\section*{One-third bound on write disturb and power crossover with half-select biasing}

\textbf{Result.} A crosspoint array has $N$ rows and $N$ columns, with $N\ge 2$, and a memory cell at every crossing. The selected cell carries the full voltage $V>0$.
\begin{itemize}
\item Whatever the potentials of the unselected lines, at least one unselected cell carries a voltage of magnitude $V/3$ or more.
\item The $V/3$ scheme attains this bound, and no other line biasing does.
\item For identical ohmic cells, the $V/3$ scheme dissipates more in the unselected cells than the $V/2$ scheme if and only if $N>7/2$, that is, from $N=4$ on.
\end{itemize}

\textbf{Conventions.} Every line is an equipotential. A cell voltage is the row potential minus the column potential. The selected row is at $V$ and the selected column at $0$; this fixes the zero of potential, on which no cell voltage depends. The unselected rows have potentials $u_i$ and the unselected columns $w_j$, with $i,j=1,\dots,N-1$. An unselected cell is any of the $N^2-1$ cells other than the selected one. These cells fall into three groups:
\begin{equation}
\begin{array}{lll}
\mbox{selected row, column } j: & V-w_j, & N-1 \mbox{ cells},\\
\mbox{row } i, \mbox{ selected column}: & u_i, & N-1 \mbox{ cells},\\
\mbox{row } i, \mbox{ column } j: & u_i-w_j, & (N-1)^2 \mbox{ cells}.
\end{array}
\label{eq:groups}
\end{equation}
The first two groups are the half-selected cells. The $V/3$ scheme sets $u_i=V/3$ and $w_j=V-V/3$. The $V/2$ scheme sets $u_i=w_j=V/2$. The power $P$ is the steady sum of voltage times current over the unselected cells.

\subsection*{Problem 1: the bound}

Show that no line biasing keeps every unselected cell below $V/3$ in magnitude. Find the smallest number of unselected cells that can carry $V/3$ or more.

\textbf{Solution.} For every pair $(i,j)$, at least one of the three cells with voltages $V-w_j$, $u_i-w_j$ and $u_i$ has magnitude $V/3$ or more. The smallest number of such cells in the array is $N-1$.

\textit{Proof.} The three cells close a loop with the selected cell, and their voltages satisfy the identity
\begin{equation}
V=(V-w_j)-(u_i-w_j)+u_i .
\label{eq:loop}
\end{equation}
The triangle inequality gives
\begin{equation}
V\le |V-w_j|+|u_i-w_j|+|u_i| .
\label{eq:triangle}
\end{equation}
If all three magnitudes were below $V/3$, the right side would be below $V$, a contradiction.

Now take the pairs with $j=i$. Their $N-1$ triples have no cell in common, and each contains a cell at $V/3$ or more. The array therefore has at least $N-1$ such cells. The biasing $u_i=w_j=0$ has $N-1$ of them: the half-selected cells on the selected row carry $V$, and all other unselected cells carry zero. The number $N-1$ is thus attained.

\subsection*{Problem 2: the biasing that attains the bound}

Find all line biasings for which no unselected cell exceeds $V/3$ in magnitude.

\textbf{Solution.} There is one, the $V/3$ scheme:
\begin{equation}
u_i=\frac{V}{3},\qquad w_j=V-\frac{V}{3}\qquad\mbox{for all } i,j .
\label{eq:third}
\end{equation}

\textit{Proof.} Suppose that all magnitudes are at most $V/3$. Write the loop identity (\ref{eq:loop}) as
\begin{equation}
V=(V-w_j)+(w_j-u_i)+u_i .
\end{equation}
Each of the three terms is at most $V/3$ and their sum is $V$, so each equals $V/3$. The last term gives $u_i=V/3$ and the first gives $w_j=V-V/3$, for every $i$ and $j$.

Conversely, with these potentials the half-selected cells carry $+V/3$ and the cells of the third group carry $-V/3$. All $N^2-1$ unselected cells then sit at the bound, and $(N-1)^2$ of them have the polarity opposite to that of the selected cell.

In the $V/2$ scheme the half-selected cells carry $V/2$ and the third group carries zero. Its largest disturb voltage is $3/2$ times the bound.

\subsection*{Problem 3: the power crossover for ohmic cells}

Let every unselected cell be ohmic with the same conductance $G$. Compare the powers of the two schemes.

\textbf{Solution.} The powers are
\begin{equation}
P_{1/3}=\frac{N^2-1}{9}\,GV^2,\qquad
P_{1/2}=\frac{N-1}{2}\,GV^2 ,
\label{eq:powers}
\end{equation}
and $P_{1/3}>P_{1/2}$ if and only if $N>7/2$.

\textit{Proof.} A cell at voltage $v$ dissipates $Gv^2$. In the $V/3$ scheme $N^2-1$ cells dissipate $GV^2/9$ each. In the $V/2$ scheme $2(N-1)$ cells dissipate $GV^2/4$ each, and the others nothing. This is (\ref{eq:powers}). The difference factorises:
\begin{equation}
P_{1/3}-P_{1/2}=\frac{N-1}{9}\left(N-\frac{7}{2}\right)GV^2 .
\label{eq:difference}
\end{equation}
Since $N-1>0$, its sign is that of $N-7/2$. The ratio is
\begin{equation}
\frac{P_{1/3}}{P_{1/2}}=\frac{2(N+1)}{9},
\label{eq:ratio}
\end{equation}
which is below 1 at $N=3$ and above 1 at $N=4$. The ratio grows linearly with $N$ because the $V/3$ scheme loads all cells, whereas the $V/2$ scheme loads two lines of cells.

\subsection*{Problem 4: the crossover for a power-law cell}

Replace the ohmic law by
\begin{equation}
I(v)=GV\,\mathrm{sgn}(v)\left|\frac{v}{V}\right|^{m},\qquad m>0,
\label{eq:law}
\end{equation}
with the same $G$ and $m$ for all unselected cells. Find the crossover.

\textbf{Solution.} The $V/3$ scheme dissipates more if and only if
\begin{equation}
N>N_c=2\left(\frac{3}{2}\right)^{m+1}-1 .
\label{eq:nc}
\end{equation}
At fixed $N$ this is the condition $m<m_c$, with
\begin{equation}
m_c=\frac{\ln[(N+1)/2]}{\ln(3/2)}-1 .
\label{eq:mc}
\end{equation}

\textit{Proof.} By (\ref{eq:law}) a cell at voltage $v$ dissipates $vI(v)=GV^2|v/V|^{m+1}$. With the cell counts of Problem 3,
\begin{equation}
\frac{P_{1/3}}{P_{1/2}}
=\frac{(N^2-1)\,3^{-(m+1)}}{2(N-1)\,2^{-(m+1)}}
=\frac{N+1}{2}\left(\frac{2}{3}\right)^{m+1}.
\end{equation}
This ratio exceeds 1 exactly when (\ref{eq:nc}) holds. Taking logarithms and solving for $m$ gives (\ref{eq:mc}). For $m=1$ the crossover returns to $N_c=7/2$. A larger $m$ raises $N_c$, since lowering the voltage of a cell from $V/2$ to $V/3$ leaves the fraction $(2/3)^{m+1}$ of its power, which falls as $m$ grows.

\subsection*{Problem 5: the least power under a disturb limit}

Return to identical ohmic cells. No unselected cell may exceed a limit $d$ in magnitude, with $d\ge V/3$. Find the least power over all line biasings, and the smallest limit that is compatible with a power budget $B$.

\textbf{Solution.} Define
\begin{equation}
d_*=\frac{N-1}{2N-1}\,V,\qquad
P_*=\frac{(N-1)^2}{2N-1}\,GV^2 .
\label{eq:star}
\end{equation}
For $V/3\le d\le d_*$ the least power is
\begin{equation}
P_{\min}(d)=P_*+2(N-1)(2N-1)\,G\,(d_*-d)^2 ,
\label{eq:pmin}
\end{equation}
reached with $u_i=d$ and $w_j=V-d$. For $d\ge d_*$ it is $P_*$. For a budget $P_*\le B\le P_{1/3}$ the smallest limit is
\begin{equation}
d_B=d_*-\sqrt{\frac{B-P_*}{2(N-1)(2N-1)\,G}} .
\label{eq:db}
\end{equation}

\textit{Proof.} The groups in (\ref{eq:groups}) give
\begin{equation}
\frac{P}{G}=\sum_i u_i^2+\sum_j (V-w_j)^2+\sum_{i,j}(u_i-w_j)^2 .
\end{equation}
Let $\bar u$ and $\bar w$ be the means of the $u_i$ and the $w_j$, and let $x=(\bar u+V-\bar w)/2$. A mean of squares is at least the square of the mean. Applied to each sum, this gives
\begin{equation}
\frac{P}{G}\ge (N-1)\left[\bar u^2+(V-\bar w)^2\right]+(N-1)^2(\bar u-\bar w)^2 .
\end{equation}
The bracket is at least $2x^2$ by the same inequality, and $\bar u-\bar w=2x-V$. Hence
\begin{equation}
\frac{P}{G}\ge f(x)=2(N-1)x^2+(N-1)^2(V-2x)^2 .
\label{eq:f}
\end{equation}
Completing the square turns this into
\begin{equation}
f(x)=\frac{(N-1)^2V^2}{2N-1}+2(N-1)(2N-1)(x-d_*)^2 ,
\end{equation}
so $f$ decreases up to $x=d_*$ and increases beyond it. The limit requires $u_i\le d$ and $V-w_j\le d$, hence $x\le d$. The least value of $f$ on this range lies at $x_0$, the smaller of $d$ and $d_*$.

The biasing $u_i=x_0$, $w_j=V-x_0$ turns every inequality above into an equality. It also respects the limit. Its half-selected cells carry $x_0\le d$, and its other cells carry the magnitude $V-2x_0$. If $x_0=d$, then $V-2d\le d$ because $d\ge V/3$. If $x_0=d_*$, then $V-2d_*=V/(2N-1)\le V/3\le d$ because $N\ge2$. This proves (\ref{eq:pmin}).

At $d=V/3$ the biasing is the $V/3$ scheme, so $P_{\min}(V/3)=P_{1/3}$. Between $V/3$ and $d_*$ the least power falls from $P_{1/3}$ to $P_*$, and solving $P_{\min}(d)=B$ on this branch gives (\ref{eq:db}). The $V/2$ scheme lies above the floor by
\begin{equation}
P_{1/2}-P_*=\frac{N-1}{2(2N-1)}\,GV^2 .
\end{equation}

\subsection*{Problem 6: a copper/silica metallisation array}

A model array of copper/silica metallisation cells has $N=$ 512 and is written at $V=$ 1 V. Each unselected cell is taken as ohmic with an assumed conductance $G=$ 10⁻⁷ A/V. Find the disturb voltages and powers of both schemes. Then find the smallest disturb limit for a budget of 0.3 mW in the unselected cells, and the exponent $m_c$ at which the power ordering reverses.

\textbf{Solution.} The biasings compare as follows.

\begin{center}
\begin{tabular}{lcc}
biasing & largest disturb (V) & power (mW)\\
\hline
$V/3$ scheme & 0.333 & 2.913\\
least limit within budget & 0.448 & 0.3000\\
$V/2$ scheme & 0.500 & 0.02555\\
least power, $u_i=d_*$ & 0.4995 & 0.02553
\end{tabular}
\end{center}

\textit{Derivation.} The first and third rows follow from (\ref{eq:powers}). Their power ratio, from (\ref{eq:ratio}), is 114, and it does not depend on the assumed conductance. Since $N>7/2$, the lower disturb voltage of the $V/3$ scheme is paid for with the larger power.

The budget lies between $P_*$ and $P_{1/3}$, so (\ref{eq:db}) applies and gives $d_B=$ 0.448 V. The unselected rows are then held at 0.448 V and the unselected columns at 0.552 V. The cells between unselected lines carry a magnitude of 0.103 V. Compared with the $V/3$ scheme, the power drops by a factor of 9.71, while the largest disturb voltage rises by a factor of 1.34.

The least power falls by a factor of 114 as the disturb limit is relaxed from $V/3$ to $d_*$, crosses the budget at $d_B$, and then stays at the floor $P_*$, with the $V/2$ scheme barely above it. The curve is $P_{\min}(d)$ from (\ref{eq:pmin}), continued at $P_*$ beyond $d_*$, on a logarithmic power scale for $N=$ 512, $V=$ 1 V and $G=$ 10⁻⁷ A/V.

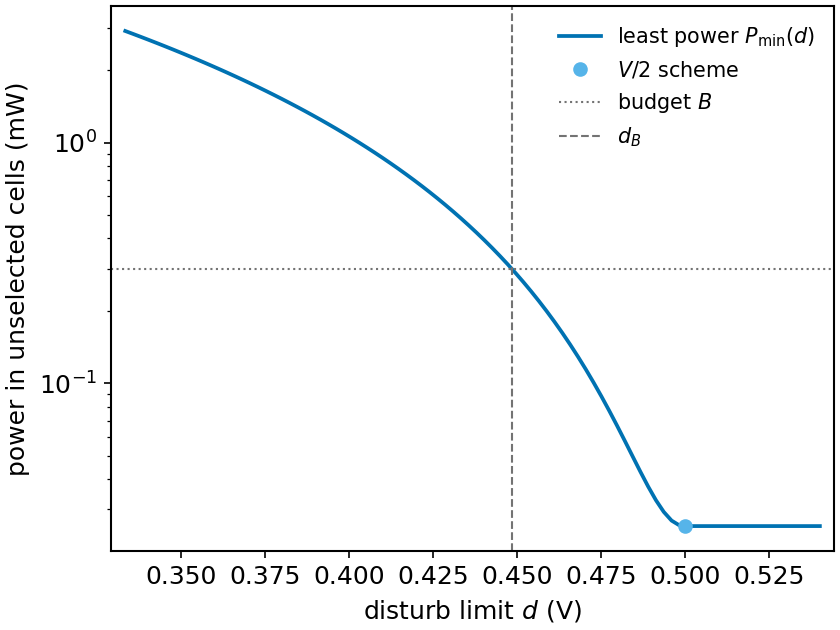

If the cells follow the power law (\ref{eq:law}) instead, (\ref{eq:mc}) gives $m_c=$ 12.7. For $m$ below this value the $V/3$ scheme dissipates more at this array size; for $m$ above it, the $V/3$ scheme has both the lower largest disturb voltage and the lower power. The bound of $V/3=$ 0.333 V itself holds for every cell law, because its proof uses the line potentials alone.